\section{Mean absorbed power and positivity of dissipation: carrier parameters from Joule heating}

\subsection{The response matrix}

Let real classical forces $f_a(t)$ couple to Hermitian operators $A_a$ of a system with Hamiltonian $H_0$,
\begin{equation}
H(t)=H_0-\sum_a f_a(t)A_a .
\label{eq:ham}
\end{equation}
In the remote past the system is in the stationary state $\rho_0=\sum_j p_j|j\rangle\langle j|$, where $H_0|j\rangle=\varepsilon_j|j\rangle$, and the forces are switched on slowly. We keep the change of the state to first order in the forces, use SI units, and write harmonic time dependence as $e^{-i\omega t}$.

With $A(t)=e^{iH_0t/\hbar}Ae^{-iH_0t/\hbar}$, the first-order solution of the von Neumann equation $i\hbar\dot\rho=[H,\rho]$ is
\begin{equation}
\delta\rho(t)=\frac{i}{\hbar}\sum_b\int_{-\infty}^{t}dt'\,f_b(t')\,[A_b(t'-t),\rho_0].
\end{equation}
Multiplying by $A_a$ and using the cyclic property of the trace gives the Kubo formula,
\begin{equation}
\delta\langle A_a\rangle(t)=\sum_b\int_{-\infty}^{\infty}dt'\,\chi_{ab}(t-t')f_b(t'),\qquad
\chi_{ab}(t)=\frac{i}{\hbar}\,\theta(t)\,\mathrm{Tr}\,\rho_0[A_a(t),A_b],
\label{eq:kubo}
\end{equation}
where $\theta$ is the unit step. The function $\chi_{ab}(t)$ is real, because $i$ times the commutator of two Hermitian operators is Hermitian. In the eigenbasis of $H_0$, with $\omega_{lj}=(\varepsilon_l-\varepsilon_j)/\hbar$,
\begin{equation}
\mathrm{Tr}\,\rho_0[A_a(t),A_b]=\sum_{j,l}(p_j-p_l)\langle j|A_a|l\rangle\langle l|A_b|j\rangle\,e^{-i\omega_{lj}t}.
\end{equation}
The transform $\chi_{ab}(\omega)=\int dt\,e^{i(\omega+i0)t}\chi_{ab}(t)$ is therefore
\begin{equation}
\chi_{ab}(\omega)=\frac{1}{\hbar}\sum_{j,l}(p_j-p_l)\,
\frac{\langle j|A_a|l\rangle\langle l|A_b|j\rangle}{\omega_{lj}-\omega-i0}.
\label{eq:lehmann}
\end{equation}
We take the system to be so large that the sums over levels become integrals, and we take $\chi(\omega)$ to be finite and continuous at the driving frequency. A harmonic force then produces a harmonic response of finite amplitude.

\subsection{Mean absorbed power}

The energy $\mathrm{Tr}\,\rho H$ changes at the rate $\mathrm{Tr}\,\dot\rho H+\mathrm{Tr}\,\rho\dot H$. The first term vanishes, since $\mathrm{Tr}\,[H,\rho]H=0$, and the power delivered by the forces is
\begin{equation}
P(t)=-\sum_a\dot f_a(t)\,\langle A_a\rangle(t).
\end{equation}
Let $f_a(t)=\mathrm{Re}\,(f_{0a}e^{-i\omega t})$ with $\omega\neq0$, and collect the complex amplitudes in a column vector $f_0$. The unperturbed part of $\langle A_a\rangle$ is constant, so its contribution to $P$ averages to zero over a cycle. By Eq.~\eqref{eq:kubo} the induced part has the amplitude $\chi(\omega)f_0$, while $\dot f$ has the amplitude $-i\omega f_0$. Two harmonic quantities with amplitudes $u$ and $v$ have the mean product $\frac12\mathrm{Re}\,(u^*v)$. To second order in the forces the cycle average is thus
\begin{equation}
\overline P=-\frac12\,\mathrm{Re}\left(i\omega f_0^\dagger\chi f_0\right)
=\frac{\omega}{2}\,\mathrm{Im}\left(f_0^\dagger\chi f_0\right).
\end{equation}
The complex conjugate of $f_0^\dagger\chi f_0$ is $f_0^\dagger\chi^\dagger f_0$, which gives
\begin{equation}
\overline P=\frac{\omega}{2}\,f_0^\dagger\chi''(\omega)f_0,\qquad
\chi''=\frac{\chi-\chi^\dagger}{2i}.
\label{eq:power}
\end{equation}
The matrix $\chi''$ is Hermitian. Its diagonal elements are $\mathrm{Im}\,\chi_{aa}$, and an off-diagonal element equals $\mathrm{Im}\,\chi_{ab}$ if $\chi_{ab}=\chi_{ba}$. For a single force coupled to an operator $A$,
\begin{equation}
\overline P=\frac{\omega}{2}\,|f_0|^2\,\mathrm{Im}\,\chi_{AA}(\omega).
\end{equation}

\subsection{Positivity}

Each numerator in Eq.~\eqref{eq:lehmann} is a Hermitian matrix in the indices $a,b$, so $\chi^\dagger$ follows from $\chi$ by reversing the sign of $i0$. With $\mathrm{Im}\,(x-i0)^{-1}=\pi\delta(x)$,
\begin{equation}
\chi''_{ab}(\omega)=\frac{\pi}{\hbar}\sum_{j,l}(p_j-p_l)\langle j|A_a|l\rangle\langle l|A_b|j\rangle\,\delta(\omega-\omega_{lj}).
\end{equation}
Define $F=\sum_bf_{0b}A_b$. In Eq.~\eqref{eq:power} the sums over $a$ and $b$ combine into $|\langle l|F|j\rangle|^2$, and the delta function allows $\omega$ to be replaced by $\omega_{lj}$:
\begin{equation}
\overline P=\frac{\pi}{2\hbar^2}\sum_{j,l}(\varepsilon_l-\varepsilon_j)(p_j-p_l)\,
|\langle l|F|j\rangle|^2\,\delta(\omega-\omega_{lj}).
\label{eq:sum}
\end{equation}
Suppose that the populations do not increase with energy: $\varepsilon_l>\varepsilon_j$ implies $p_l\le p_j$. Then $(\varepsilon_l-\varepsilon_j)(p_j-p_l)\ge0$ for every pair of levels, and no term of Eq.~\eqref{eq:sum} is negative. Since $f_0$ is arbitrary,
\begin{equation}
\omega\chi''(\omega)\ \text{is positive semidefinite},\qquad
\omega\,\mathrm{Im}\,\chi_{AA}(\omega)\ge0 .
\label{eq:pos}
\end{equation}
The canonical populations $p_j\propto e^{-\varepsilon_j/k_BT}$ with $T>0$ satisfy the premise. The proof makes no use of time-reversal symmetry, so it holds in a static magnetic field. If instead the pairs of levels that the force connects at the frequency $\omega$ have inverted populations, their terms in Eq.~\eqref{eq:sum} are negative and the system delivers energy to the drive.

\subsection{Joule heating}

Take the macroscopic electric field $\mathbf E(t)$ inside a metal of volume $\mathcal V$ to be uniform, and treat it as the force. The operator conjugate to it is the electric dipole moment $\boldsymbol\Pi$ of the charges. The Hamiltonian $H_0$ contains the carriers, the lattice, their short-range interactions and any static magnetic field. The induced current density is $\mathbf J=\mathcal V^{-1}d\langle\boldsymbol\Pi\rangle/dt$, so the conductivity defined by $\mathbf J_0=\sigma\mathbf E_0$ is $\sigma=-i\omega\chi/\mathcal V$. Its Hermitian part is
\begin{equation}
\sigma_{\mathrm H}=\frac{\sigma+\sigma^\dagger}{2}=\frac{\omega\chi''}{\mathcal V},
\end{equation}
and the mean Joule heat per unit volume and time is
\begin{equation}
q=\frac{\overline P}{\mathcal V}=\frac12\,\mathbf E_0^\dagger\sigma_{\mathrm H}\mathbf E_0\ge0 .
\label{eq:joule}
\end{equation}
For a scalar conductivity this reads $q=\frac12E_0^2\,\mathrm{Re}\,\sigma(\omega)$, where $E_0^2=\mathbf E_0^\dagger\mathbf E_0$.

Now let a static field $B>0$ point along $+z$, and let the metal be symmetric under rotations about $z$, so that $\sigma_{yy}=\sigma_{xx}$ and $\sigma_{yx}=-\sigma_{xy}$. In the $xy$ plane $\sigma_{\mathrm H}$ has the diagonal elements $\mathrm{Re}\,\sigma_{xx}$ and the off-diagonal elements $\pm i\,\mathrm{Im}\,\sigma_{xy}$. Its eigenvectors are the circular polarisations $\mathbf E_0=E_0(1,\pm i)/\sqrt2$, of which the upper sign turns from $x$ towards $y$. They give the heating rates and the asymmetry
\begin{equation}
q_\pm=\frac{E_0^2}{2}\left(\mathrm{Re}\,\sigma_{xx}\mp\mathrm{Im}\,\sigma_{xy}\right),\qquad
\gamma=\frac{q_+-q_-}{q_++q_-}=-\frac{\mathrm{Im}\,\sigma_{xy}}{\mathrm{Re}\,\sigma_{xx}} .
\label{eq:circ}
\end{equation}
The matrix statement in Eq.~\eqref{eq:pos} thus requires $|\mathrm{Im}\,\sigma_{xy}|\le\mathrm{Re}\,\sigma_{xx}$, or $|\gamma|\le1$, whatever the dynamics of the carriers.

\subsection{The model}

The model metal has one species of carriers, of charge $-e$ with $e>0$, number density $n$ and mass $m$. Their velocity obeys the Langevin equation
\begin{equation}
m\dot{\mathbf v}=-e\left(\mathbf E+\mathbf v\times\mathbf B\right)-\frac{m}{\tau}\mathbf v+\boldsymbol\zeta(t),
\end{equation}
with a random force $\boldsymbol\zeta$ of zero mean and a relaxation time $\tau$ that is independent of frequency and of $B$. Averaging removes $\boldsymbol\zeta$, and with $\mathbf J=-ne\langle\mathbf v\rangle$ the amplitudes in the $xy$ plane satisfy
\begin{equation}
\begin{pmatrix}1-iX&Y\\-Y&1-iX\end{pmatrix}\mathbf J_0=\sigma_0\mathbf E_0,\qquad
\sigma_0=\frac{ne^2\tau}{m},\quad X=\omega\tau,\quad Y=\frac{eB\tau}{m}.
\end{equation}
On the vectors $(1,\pm i)$ this matrix has the eigenvalues $1-i(X\mp Y)$. Hence
\begin{equation}
q_\pm=\frac{\sigma_0E_0^2}{2}\,\frac{1}{1+(X\mp Y)^2},
\end{equation}
and both rates are positive, in agreement with Eq.~\eqref{eq:joule}. With $D=1+X^2+Y^2$, their asymmetry and their mean are
\begin{equation}
\gamma=\frac{2XY}{D},\qquad
\bar q=\frac{q_++q_-}{2}=\frac{\sigma_0E_0^2}{2D(1-\gamma^2)} .
\label{eq:gamma}
\end{equation}
At $B=0$ the conductivity is the scalar $\sigma_0/(1-i\omega\tau)$, and
\begin{equation}
q=\frac{E_0^2}{2}\,\frac{\sigma_0}{1+\omega^2\tau^2},\qquad
\int_0^\infty\mathrm{Re}\,\sigma\,d\omega=\frac{\pi}{2}K,\qquad
K=\frac{\sigma_0}{\tau}=\frac{ne^2}{m}.
\label{eq:drude}
\end{equation}

These formulas determine which readings are needed. At $B=0$ the parameters $n$ and $m$ enter through the spectral weight $K$, so a reading in a magnetic field is required to separate them. Moreover, at $B=0$ and a prescribed current amplitude $J_0$ the heating is $J_0^2\,\mathrm{Re}\,\sigma/(2|\sigma|^2)=J_0^2/(2\sigma_0)$ at every frequency. To obtain $\tau$ from the frequency dependence of the heating, we prescribe the electric field.

\subsection{The data}

The model metal stands in for a copper line. The following readings were made up for the exercise and rounded as data are; the parameters inferred from them belong to the model and are not properties of real copper.

The sample is held at a fixed temperature. The internal field has the amplitude $E_0=100$~V/m, with a relative standard error $\eta=1.5$\,\% from a calibration common to all readings. At $B=0$, with linear polarisation at the frequencies $\nu_k=\omega_k/2\pi$, the heating rates are
\begin{center}
\begin{tabular}{lccccc}
\hline
$k$ & 1 & 2 & 3 & 4 & 5\\
\hline
$\nu_k$ (THz) & 2 & 4 & 8 & 12 & 16\\
$q_k$ (W/mm$^3$) & 174 & 146 & 91.4 & 55.8 & 36.8\\
\hline
\end{tabular}
\end{center}
Each has the relative standard error $s=1.0$\,\%. At $B=10$~T and $\nu=8$~THz the two circular polarisations give the asymmetry $\gamma=0.0270$ with standard error $s_\gamma=0.0005$, and the mean $\bar q=91.2$~W/mm$^3$ with relative standard error $s$. All these errors are independent and Gaussian with zero mean, and the frequencies and $B$ are taken as free of error. The problem is to find $\tau$, $m$ and $n$ with their standard errors.

\subsection{Inversion}

\paragraph{Zero field.} Equation~\eqref{eq:drude} becomes linear in two unknowns when written for the reciprocal of $\mathrm{Re}\,\sigma$:
\begin{equation}
r=\frac{E_0^2}{2q}=\alpha+\beta\omega^2,\qquad
\alpha=\frac{1}{\sigma_0},\quad\beta=\frac{\tau^2}{\sigma_0}.
\label{eq:line}
\end{equation}
If this line is to hold at all frequencies, positivity forbids a negative $\alpha$ or $\beta$, since either would make $q$ negative in some range of $\omega$. At fixed $E_0$ and to first order, $r_k$ has the standard error $sr_k$. We therefore minimise
\begin{equation}
Q=\sum_kg_k\left(r_k-\alpha-\beta\omega_k^2\right)^2,\qquad g_k=\frac{1}{(sr_k)^2}.
\end{equation}
With $S_i=\sum_kg_k\omega_k^{2i}$ and $T_i=\sum_kg_kr_k\omega_k^{2i}$, the conditions $\partial Q/\partial\alpha=\partial Q/\partial\beta=0$ are
\begin{equation}
\mathsf S\begin{pmatrix}\alpha\\\beta\end{pmatrix}=\begin{pmatrix}T_0\\T_1\end{pmatrix},\qquad
\mathsf S=\begin{pmatrix}S_0&S_1\\S_1&S_2\end{pmatrix}.
\label{eq:normal}
\end{equation}
By the Cauchy--Schwarz inequality $\Delta=S_0S_2-S_1^2$ is positive when at least two frequencies differ, and the solution is
\begin{equation}
\alpha=\frac{S_2T_0-S_1T_1}{\Delta},\qquad
\beta=\frac{S_0T_1-S_1T_0}{\Delta}.
\end{equation}
The data give $\alpha=27.19$~n$\Omega$\,m and $\beta=10.86$~p$\Omega$\,m\,ps$^2$, both positive. The transformed readings and their residuals are
\begin{center}
\begin{tabular}{lccccc}
\hline
$k$ & 1 & 2 & 3 & 4 & 5\\
\hline
$\omega_k$ (ps$^{-1}$) & 12.6 & 25.1 & 50.3 & 75.4 & 101\\
$r_k$ (n$\Omega$\,m) & 28.7 & 34.2 & 54.7 & 89.6 & 135.9\\
$(r_k-\alpha-\beta\omega_k^2)/(sr_k)$ & $-0.60$ & $0.56$ & $0.12$ & $0.74$ & $-0.81$\\
\hline
\end{tabular}
\end{center}
For Gaussian errors and a correct linear model, the minimum of $Q$ follows the chi-squared distribution with $5-2=3$ degrees of freedom, of mean 3 and standard deviation $\sqrt6$. The value found, $Q=1.9$, lies within one standard deviation of that mean. The physical parameters follow from
\begin{equation}
\sigma_0=\frac1\alpha,\qquad
\tau=\sqrt{\frac{\beta}{\alpha}},\qquad
K=\frac{1}{\sqrt{\alpha\beta}} .
\label{eq:params}
\end{equation}
Integrating $\mathrm{Re}\,\sigma$ up to the highest frequency shows that the fraction $(2/\pi)\arctan(\omega_5\tau)=0.71$ of the weight $K$ lies below $\omega_5$. The remainder is supplied by the line shape of the model.

The frequency $\nu$ is varied in the figure, which compares the five readings with the heating rate of Eq.~\eqref{eq:drude} for the fitted $\sigma_0$ and $\tau$, at $B=0$ and $E_0=100$~V/m. The curve starts from $\sigma_0E_0^2/2=184$~W/mm$^3$ and falls to half that value at $\nu=7.96$~THz, where $\omega\tau=1$. The readings lie on both sides of this point, while the tail above $\nu_5=16$~THz is an extrapolation.

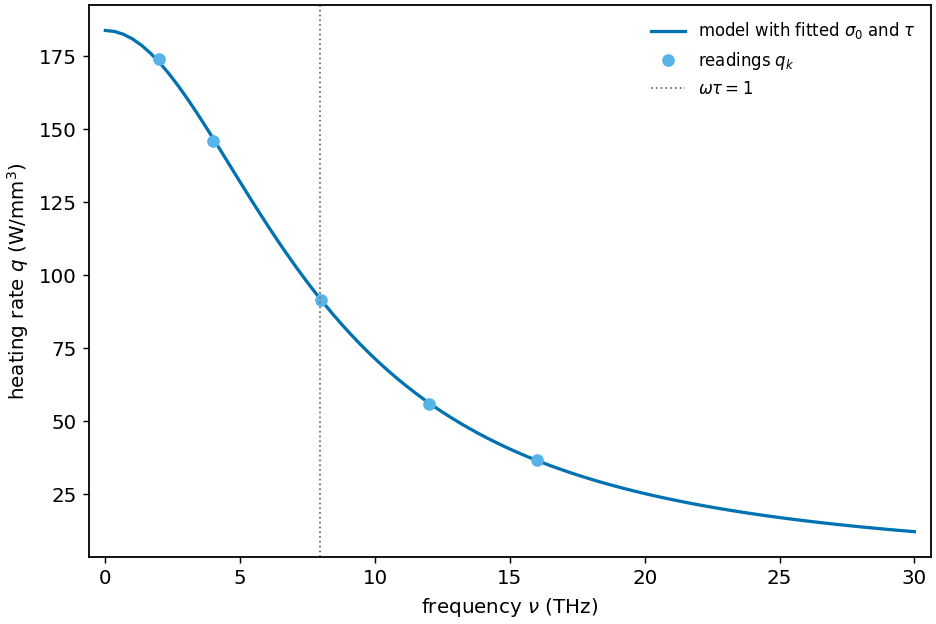

\paragraph{Finite field.} The fitted $\tau$ gives $X=1.005$ at the frequency of the circular readings. The first of Eqs.~\eqref{eq:gamma} is then a quadratic equation for $Y$, with the roots
\begin{equation}
Y_{1,2}=\frac{X\mp\sqrt{X^2-\gamma^2(1+X^2)}}{\gamma}.
\label{eq:roots}
\end{equation}
They are real for $|\gamma|\le X/\sqrt{1+X^2}=0.709$, a condition of the model that is stricter than the general bound $|\gamma|\le1$. The reading satisfies it, and its positive sign makes both roots positive, as required for carriers of charge $-e$. The roots are $Y_1=0.0270$ and $Y_2=74.4$.

The mean heating decides between them. The second of Eqs.~\eqref{eq:gamma} predicts $\bar q=91.5$~W/mm$^3$ for $Y_1$ and $\bar q=0.033$~W/mm$^3$ for $Y_2$. The first agrees with the reading within its standard error, and the second is smaller than the reading by a factor of more than a thousand. We take $Y=Y_1$, make no further use of $\bar q$, and obtain
\begin{equation}
m=\frac{eB\tau}{Y},\qquad n=\frac{Km}{e^2}.
\label{eq:mn}
\end{equation}

\subsection{Propagation of the errors}

We work to first order in the errors. Three sources contribute: the scatter of the $q_k$, the calibration of $E_0$, and the error of $\gamma$.

\paragraph{Scatter.} Hold $E_0$ fixed and vary the $r_k$ in Eq.~\eqref{eq:normal}. The variations of the weights $g_k$ multiply the residuals, which are themselves of first order in the errors, so they drop out at this order. What remains is
\begin{equation}
\begin{pmatrix}\delta\alpha\\\delta\beta\end{pmatrix}
=\mathsf S^{-1}\sum_kg_k\begin{pmatrix}1\\\omega_k^2\end{pmatrix}\delta r_k .
\end{equation}
The $\delta r_k$ are independent with variances $1/g_k$, so the covariance matrix of $(\alpha,\beta)$ is $\mathsf S^{-1}\mathsf S\,\mathsf S^{-1}=\mathsf S^{-1}$. The relative errors $\xi_\alpha=\delta\alpha/\alpha$ and $\xi_\beta=\delta\beta/\beta$ from this source have the variances and covariance
\begin{equation}
C_{\alpha\alpha}=\frac{S_2}{\Delta\,\alpha^2},\qquad
C_{\beta\beta}=\frac{S_0}{\Delta\,\beta^2},\qquad
C_{\alpha\beta}=-\frac{S_1}{\Delta\,\alpha\beta}.
\end{equation}
The relative standard errors are 0.84\,\% for $\alpha$ and 0.97\,\% for $\beta$, and the correlation coefficient is $-S_1/\sqrt{S_0S_2}=-0.51$.

\paragraph{Calibration.} An error in $E_0$ multiplies every $r_k$ by one common factor and every weight by another. The factor in the weights cancels from Eq.~\eqref{eq:normal}, so $\ln\alpha$ and $\ln\beta$ both shift by $2\,\delta\ln E_0$. The normalised residuals do not change, and the value of $Q$ cannot reveal this error. The ratio $\gamma$ does not contain $E_0$.

\paragraph{Asymmetry.} The logarithmic differential of $\gamma=2XY/D$ is
\begin{equation}
\delta\ln\gamma=\left(1-\frac{2X^2}{D}\right)\delta\ln X+\left(1-\frac{2Y^2}{D}\right)\delta\ln Y .
\end{equation}
Inserting $\delta\ln X=\delta\ln\tau$ and $\delta\ln Y=\delta\ln\tau-\delta\ln m$ and solving for the mass gives
\begin{equation}
\delta\ln m=\lambda\,\delta\ln\tau-\kappa\,\delta\ln\gamma,\qquad
\lambda=\frac{2}{1+X^2-Y^2},\quad
\kappa=\frac{D}{1+X^2-Y^2}.
\label{eq:dm}
\end{equation}
Both coefficients diverge at $Y^2=1+X^2$, where the two roots in Eq.~\eqref{eq:roots} merge. For the present data $\lambda=0.996$ and $\kappa=1.001$.

\paragraph{Combination.} By Eqs.~\eqref{eq:params}, \eqref{eq:mn} and \eqref{eq:dm}, the error of each inferred quantity $Z$ has the form
\begin{equation}
\delta\ln Z=c_\alpha\xi_\alpha+c_\beta\xi_\beta+c_\gamma\,\delta\ln\gamma+2(c_\alpha+c_\beta)\,\delta\ln E_0 .
\end{equation}
The three sources are independent, so
\begin{equation}
\mathrm{Var}\,(\ln Z)=\left(c_\alpha^2C_{\alpha\alpha}+2c_\alpha c_\beta C_{\alpha\beta}+c_\beta^2C_{\beta\beta}\right)
+c_\gamma^2\frac{s_\gamma^2}{\gamma^2}+4(c_\alpha+c_\beta)^2\eta^2 .
\label{eq:var}
\end{equation}
The table lists the coefficients, the square roots of the three terms of Eq.~\eqref{eq:var}, and the total relative standard error. The last four columns are in per cent.
\begin{center}
\begin{tabular}{lccccccc}
\hline
$Z$ & $c_\alpha$ & $c_\beta$ & $c_\gamma$ & scatter & asymmetry & calibration & total\\
\hline
$\sigma_0$ & $-1$ & $0$ & $0$ & 0.84 & 0 & 3.00 & 3.12\\
$\tau$ & $-1/2$ & $1/2$ & $0$ & 0.79 & 0 & 0 & 0.79\\
$K$ & $-1/2$ & $-1/2$ & $0$ & 0.45 & 0 & 3.00 & 3.03\\
$m$ & $-\lambda/2$ & $\lambda/2$ & $-\kappa$ & 0.78 & 1.85 & 0 & 2.01\\
$n$ & $-(1+\lambda)/2$ & $(\lambda-1)/2$ & $-\kappa$ & 0.84 & 1.85 & 3.00 & 3.62\\
\hline
\end{tabular}
\end{center}

\subsection{Result}

With $m_e$ the free-electron mass, the parameters of the model metal are
\begin{equation}
\begin{aligned}
\tau&=(19.99\pm0.16)\ \mathrm{fs},\\
m&=(1.301\pm0.026)\,m_e,\\
n&=(85.0\pm3.1)\ \mathrm{nm}^{-3},
\end{aligned}
\end{equation}
and its static conductivity and spectral weight are
\begin{equation}
\begin{aligned}
\sigma_0&=(36.8\pm1.1)\ \mathrm{MS\,m^{-1}},\\
K&=(1.840\pm0.056)\ \mathrm{MS\,m^{-1}\,fs^{-1}}.
\end{aligned}
\end{equation}

The relaxation time and the mass have $c_\alpha+c_\beta=0$ and are independent of the field calibration. The calibration is the largest source of error for $\sigma_0$, $K$ and $n$, and repeating the heating readings does not reduce it. For $m$ the largest source is the asymmetry. The negative covariance $C_{\alpha\beta}$ lowers the variance of the product $\alpha\beta$ and raises that of the ratio $\beta/\alpha$, so the scatter affects $K$ less than $\tau$.

The dependence of the precision on the frequency range follows from the case of two zero-field readings, one in the limit $\omega\to0$ and one at $\omega\tau=X$. Their ratio is $1+X^2$, whose logarithm changes by $2X^2(1+X^2)^{-1}\delta\ln\tau$ and has the standard error $\sqrt2\,s$. Therefore
\begin{equation}
\sqrt{\mathrm{Var}\,(\ln\tau)}=\frac{s}{\sqrt2}\,\frac{1+X^2}{X^2}.
\end{equation}
This error grows as $X^{-2}$ for $X\to0$ and falls to $s/\sqrt2$ for $X\to\infty$. With the second reading at $\nu_1$ it is 12\,\%, and with the second reading at $\nu_5$ it is 0.88\,\%. Two such readings fix $\tau$ to within twice the limiting error if the upper one has $\omega\tau\ge1$.